# The lowest point of an intersection seam

**Lecturer.** Two electronic states are coupled by vibrations, and we want the lowest energy at which their potential surfaces touch. The premises come first. There are two diabatic states, labelled 1 and 2. There are tuning modes with coordinates $Q_i$, and one coupling mode with coordinate $Q_u$. All coordinates are dimensionless, and $w_i>0$ and $w_u>0$ are the vibrational quanta $\hbar\omega$, in energy units. With the nuclei held fixed, the potential matrix is

$$
\mathbf V=\Big(\tfrac12 w_uQ_u^2+\tfrac12\sum_i w_iQ_i^2\Big)\mathbf 1+
\begin{pmatrix}E_1+\sum_i\kappa_i^{(1)}Q_i & \lambda Q_u\\ \lambda Q_u & E_2+\sum_i\kappa_i^{(2)}Q_i\end{pmatrix},\qquad \lambda\neq0 .
$$

Both states share the same quanta, and every coupling is linear. All parameters are real.

**Student.** Why may $Q_u$ stand alone off the diagonal, and the $Q_i$ alone on it?

**Lecturer.** Suppose a symmetry operation leaves state 1 unchanged and reverses the sign of state 2. Let it also leave each $Q_i$ unchanged and reverse $Q_u$. The diagonal elements must then be even under the operation, so they have no term linear in $Q_u$. The off-diagonal element must be odd, so it has no constant and no term linear in $Q_i$. What remains to first order is the matrix above.

## Mean and half-difference

**Lecturer.** Now separate what the two states share from what distinguishes them:

$$
\bar E=\frac{E_1+E_2}{2},\quad \Delta=\frac{E_2-E_1}{2},\quad
\sigma_i=\frac{\kappa_i^{(1)}+\kappa_i^{(2)}}{2},\quad
\delta_i=\frac{\kappa_i^{(2)}-\kappa_i^{(1)}}{2}.
$$

Define two functions of the tuning coordinates,

$$
G=\bar E+\sum_i\Big(\tfrac12w_iQ_i^2+\sigma_iQ_i\Big),\qquad
d=\Delta+\sum_i\delta_iQ_i .
$$

At $Q_u=0$ the diabatic energies are $V_1=G-d$ and $V_2=G+d$. Thus $G$ is their mean and $d$ is half their difference. For any $Q_u$,

$$
\mathbf V=\Big(G+\tfrac12w_uQ_u^2\Big)\mathbf 1+\begin{pmatrix}-d&\lambda Q_u\\ \lambda Q_u&d\end{pmatrix}.
$$

The last matrix has trace zero and determinant $-(d^2+\lambda^2Q_u^2)$. Its eigenvalues are therefore $\pm\sqrt{d^2+\lambda^2Q_u^2}$, and the adiabatic surfaces are

$$
V_\pm=G+\tfrac12w_uQ_u^2\pm\sqrt{d^2+\lambda^2Q_u^2}.
$$

**Student.** To make them touch I need the square root to vanish. Is that one condition or two?

**Lecturer.** Two. A sum of squares of real numbers vanishes when each of them does, and not otherwise. Since $\lambda\neq0$, the surfaces touch exactly where

$$
Q_u=0\qquad\text{and}\qquad \Delta+\sum_i\delta_iQ_i=0 .
$$

This set is the seam. On it both surfaces have the energy $G$.

**Student.** What if all the $\delta_i$ are zero?

**Lecturer.** Then $d=\Delta$ everywhere. Either there is no seam, or $\Delta=0$ and the second condition is empty. I exclude this case by a further premise: at least one $\delta_i$ is nonzero. With $N$ tuning modes the full space has $N+1$ dimensions, and the two independent conditions leave a seam of $N-1$ dimensions. For two tuning modes it is a straight line.

## The stationary point

**Student.** So I minimise $G$. Its minimum is at $Q_i=-\sigma_i/w_i$. Are we finished?

**Lecturer.** Check whether that point obeys the constraint. There

$$
d=\Delta-\sum_i\frac{\delta_i\sigma_i}{w_i}.
$$

The sum will return, so name it, together with a companion:

$$
F=\sum_i\frac{\delta_i\sigma_i}{w_i},\qquad D=\sum_i\frac{\delta_i^2}{w_i}>0 .
$$

Both are energies. The free minimum of $G$ lies on the seam if $\Delta=F$, and otherwise it does not. In general we must minimise under the constraint $d=0$. Introduce a Lagrange multiplier $m$ and make $G+m\,d$ stationary:

$$
\frac{\partial}{\partial Q_i}(G+m\,d)=w_iQ_i+\sigma_i+m\,\delta_i=0
\quad\Longrightarrow\quad
Q_i=-\frac{\sigma_i+m\,\delta_i}{w_i}.
$$

Insert this into the constraint:

$$
0=\Delta-\sum_i\frac{\delta_i\sigma_i}{w_i}-m\sum_i\frac{\delta_i^2}{w_i}=\Delta-F-mD
\quad\Longrightarrow\quad m=\frac{\Delta-F}{D}.
$$

The division is allowed because $D>0$. Writing $Q_i^{c}$ for the resulting point,

$$
\boxed{\,Q_i^{c}=-\frac{\sigma_i}{w_i}-\frac{(\Delta-F)\,\delta_i}{w_iD},\qquad Q_u^{c}=0\,}
$$

The first term is the free minimum of $G$. The second is the shift that brings the point onto the seam.

**Student.** Why is the shift proportional to $\delta_i/w_i$? The shortest way to the plane $d=0$ runs along $\delta_i$.

**Lecturer.** Shortest in coordinates does not mean cheapest in energy. A displacement $x_i$ from the free minimum of $G$ costs $\frac12\sum_iw_ix_i^2$. A soft mode therefore takes a larger share of the displacement than a stiff mode with the same $\delta_i$. If all $w_i$ are equal, the two directions coincide.

## Is it a minimum?

**Student.** A Lagrange multiplier finds stationary points. How do you know that this is not a maximum or a saddle along the seam?

**Lecturer.** Look at $G+m\,d$ as a function of all tuning coordinates, with $m$ fixed at the value just found. It is quadratic, its second derivatives are $w_i$ on the diagonal and zero elsewhere, and its gradient vanishes at $Q^c$. Its value there is $G(Q^c)$, since $d(Q^c)=0$. Call that value $V_c$. A quadratic function equals its second-order expansion, so for every $Q$

$$
G+m\,d=V_c+\tfrac12\sum_iw_i\,(Q_i-Q_i^{c})^2. \tag{A}
$$

On the seam $d=0$, and (A) becomes

$$
G=V_c+\tfrac12\sum_iw_i\,(Q_i-Q_i^{c})^2\ \ge\ V_c .
$$

Equality requires $Q=Q^c$, because every $w_i$ is positive. The point is the unique global minimum on the seam.

## Its energy

**Lecturer.** Now evaluate $V_c$. For one mode, insert $Q_i^c=-(\sigma_i+m\delta_i)/w_i$:

$$
\tfrac12w_i(Q_i^c)^2+\sigma_iQ_i^c
=\frac{(\sigma_i+m\delta_i)^2-2\sigma_i(\sigma_i+m\delta_i)}{2w_i}
=\frac{(m\delta_i+\sigma_i)(m\delta_i-\sigma_i)}{2w_i}
=\frac{m^2\delta_i^2-\sigma_i^2}{2w_i}.
$$

Sum over the modes, and use $m^2D/2=(\Delta-F)^2/(2D)$:

$$
\boxed{\,V_c=\frac{E_1+E_2}{2}-\sum_i\frac{\sigma_i^2}{2w_i}+\frac{(\Delta-F)^2}{2D}\,}
$$

**Student.** The last term is positive or zero. Does that make sense?

**Lecturer.** It must be so. The first two terms are the free minimum of $G$, and a constraint cannot lower a minimum. The term vanishes when $\Delta=F$, which is the case where the free minimum already lies on the seam.

**Student.** I see neither $\lambda$ nor $w_u$. How can the coupling strength not matter for a vibronic effect?

**Lecturer.** Both enter the potential multiplied by $Q_u$ or $Q_u^2$, and the seam has $Q_u=0$. The condition $\lambda\neq0$ was needed to force $Q_u=0$, but the size of $\lambda$ drops out. Where $Q_u\neq0$ it does affect $V_\pm$.

## Height above the minimum of state 2

**Student.** How far must state 2 climb from its own minimum to reach this point?

**Lecturer.** Take $V_2=G+d$ at $Q_u=0$, whose linear coefficients are $\kappa_i^{(2)}=\sigma_i+\delta_i$. Completing the square in each mode puts the minimum at $Q_i^{(2)}=-(\sigma_i+\delta_i)/w_i$, with energy

$$
V_2^{\min}=\bar E+\Delta-\sum_i\frac{(\sigma_i+\delta_i)^2}{2w_i}
=\bar E+\Delta-\sum_i\frac{\sigma_i^2}{2w_i}-F-\frac D2 .
$$

The cross term of the square gave $F$, and the $\delta_i^2$ term gave $D/2$. Subtract:

$$
V_c-V_2^{\min}=\frac{(\Delta-F)^2}{2D}-(\Delta-F)+\frac D2
=\frac{(\Delta-F)^2-2D(\Delta-F)+D^2}{2D},
$$

and the numerator is a perfect square:

$$
\boxed{\,V_c-V_2^{\min}=\frac{(\Delta-F-D)^2}{2D}\,}
$$

**Student.** Could I have known beforehand that it would not be negative?

**Lecturer.** Yes. On the seam $G=V_2$, so $V_c$ is one of the values that $V_2$ takes, and no value lies below the minimum. The bracket also has a meaning. At the minimum of state 2,

$$
d(Q^{(2)})=\Delta-\sum_i\frac{\delta_i(\sigma_i+\delta_i)}{w_i}=\Delta-F-D .
$$

The height is the square of this half-difference, divided by $2D$. It vanishes when the two diabatic energies already agree at the minimum of state 2.

**Student.** And for state 1?

**Lecturer.** Exchanging the labels reverses $\Delta$ and every $\delta_i$. Then $F$ changes sign and $D$ does not, so

$$
V_c-V_1^{\min}=\frac{(\Delta-F+D)^2}{2D}.
$$

## Which sheet has its minimum there?

**Student.** Is the seam minimum also the lowest point of the upper adiabatic surface?

**Lecturer.** That depends on $m$. Suppose $|m|\le1$. Dropping the non-negative terms in $Q_u$ and then using (A) gives, everywhere,

$$
V_+\ \ge\ G+|d|\ \ge\ G+m\,d\ \ge\ V_c .
$$

The value $V_c$ is reached at the seam minimum, so that point is the lowest point of $V_+$.

**Student.** And if $m>1$?

**Lecturer.** Then $\Delta-F-D=D(m-1)>0$. At the minimum of state 2 we have $d>0$, so with $Q_u=0$ that point belongs to the upper sheet. Its energy is lower than $V_c$ by the positive height we found. The seam minimum is then not the lowest point of $V_+$. For $m<-1$ the same argument holds with the labels exchanged.

## Three modes for pyrazine

**Student.** Let me see numbers.

**Lecturer.** Take a three-mode model of pyrazine, with tuning modes 1 and 6a and one coupling mode $u$. All parameters below are assumed, round values, so the results belong to this model. The zero of energy is the value of the common harmonic potential at the origin of all coordinates. The state energies are assumed to be $E_1$ = 4.0 eV and $E_2$ = 4.8 eV. The assumed mode parameters, in eV, are:

| Mode | $w_i$ | $\kappa_i^{(1)}$ | $\kappa_i^{(2)}$ |
|---|---|---|---|
| 1 | 0.13 | 0.04 | −0.25 |
| 6a | 0.07 | −0.10 | 0.15 |

**Student.** You gave no $\lambda$ and no $w_u$.

**Lecturer.** The formulas do not need them, as long as $\lambda\neq0$ and $w_u>0$. Start with the half-sums and half-differences, again in eV:

| Mode | $\sigma_i$ | $\delta_i$ |
|---|---|---|
| 1 | −0.105 | −0.145 |
| 6a | 0.0250 | 0.125 |

With $\Delta$ = 0.400 eV, the two sums are $F$ = 0.1618 eV and $D$ = 0.3849 eV. The multiplier is $m$ = 0.619.

**Student.** Then the boxed coordinates give $Q_1^c$ = 1.50 and $Q_{6a}^c$ = −1.46. How do I check that the states really meet there?

**Lecturer.** Evaluate the diagonal elements without their common harmonic part. State 1 gives 4.2062 eV and state 2 gives 4.2062 eV, so they agree. Adding the harmonic energy of 0.2207 eV yields $V_c$ = 4.4269 eV, the same as the boxed energy formula.

**Student.** The minimum of state 2 is at $V_2^{\min}$ = 4.3989 eV. The difference should be the perfect square.

**Lecturer.** It is. The half-difference at that minimum is $\Delta-F-D$ = -0.1467 eV, and

$$
V_c-V_2^{\min}=\frac{(\Delta-F-D)^2}{2D}
$$

equals 28.0 meV.

**Student.** The half-difference is negative. So at its own minimum, state 2 lies below state 1?

**Lecturer.** Yes. With $Q_u=0$, that minimum belongs to the lower adiabatic sheet. This agrees with $m$ lying between 0 and 1: in this model the lowest point of the upper sheet is the seam minimum itself, at 4.4269 eV.

Compare the diabatic energies $V_1$ and $V_2$ along the straight line in the tuning coordinates through the seam minimum and the minimum of state 2, with $Q_u=0$ and the model parameters held fixed. The upper of the two curves falls along $V_2$ as far as the crossing at $Q_1^c$ = 1.50, then rises along $V_1$. Beyond the crossing $V_2$ belongs to the lower sheet, where it continues down to its own minimum at $Q_1$ = 1.92.

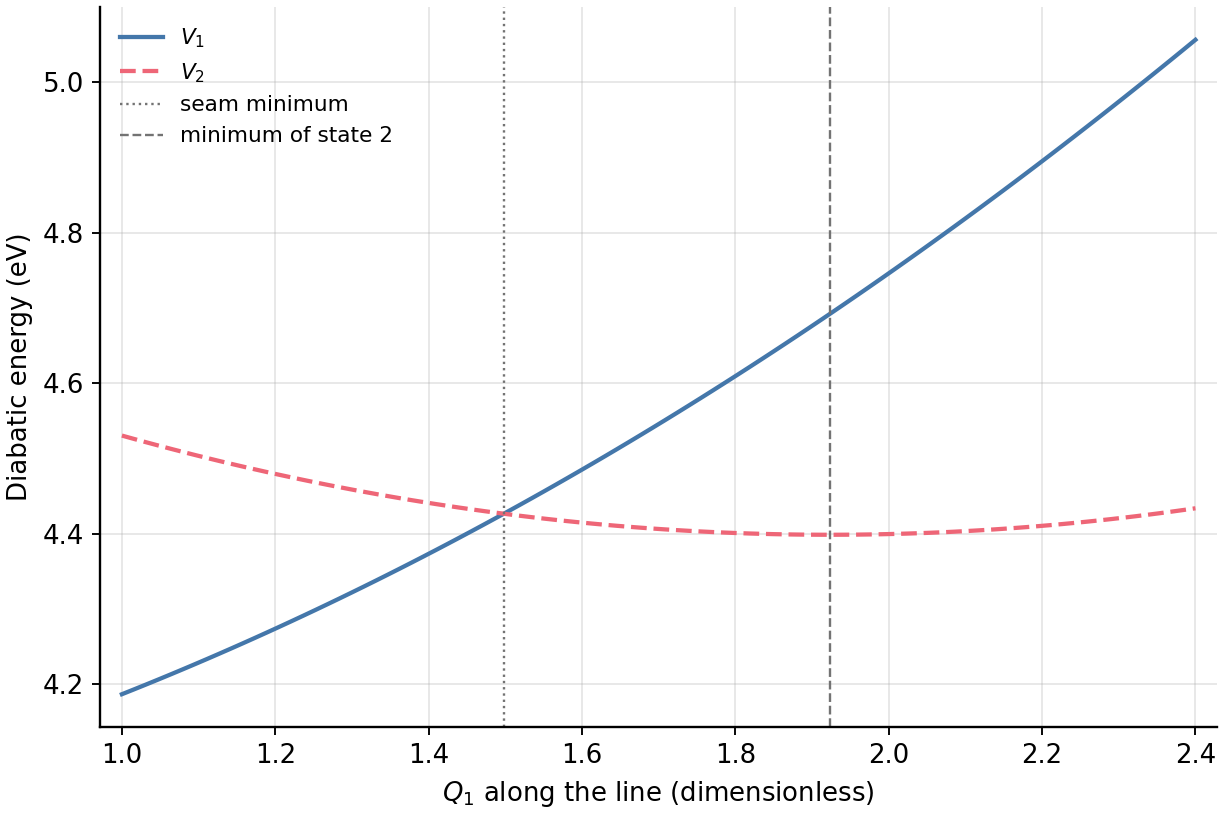

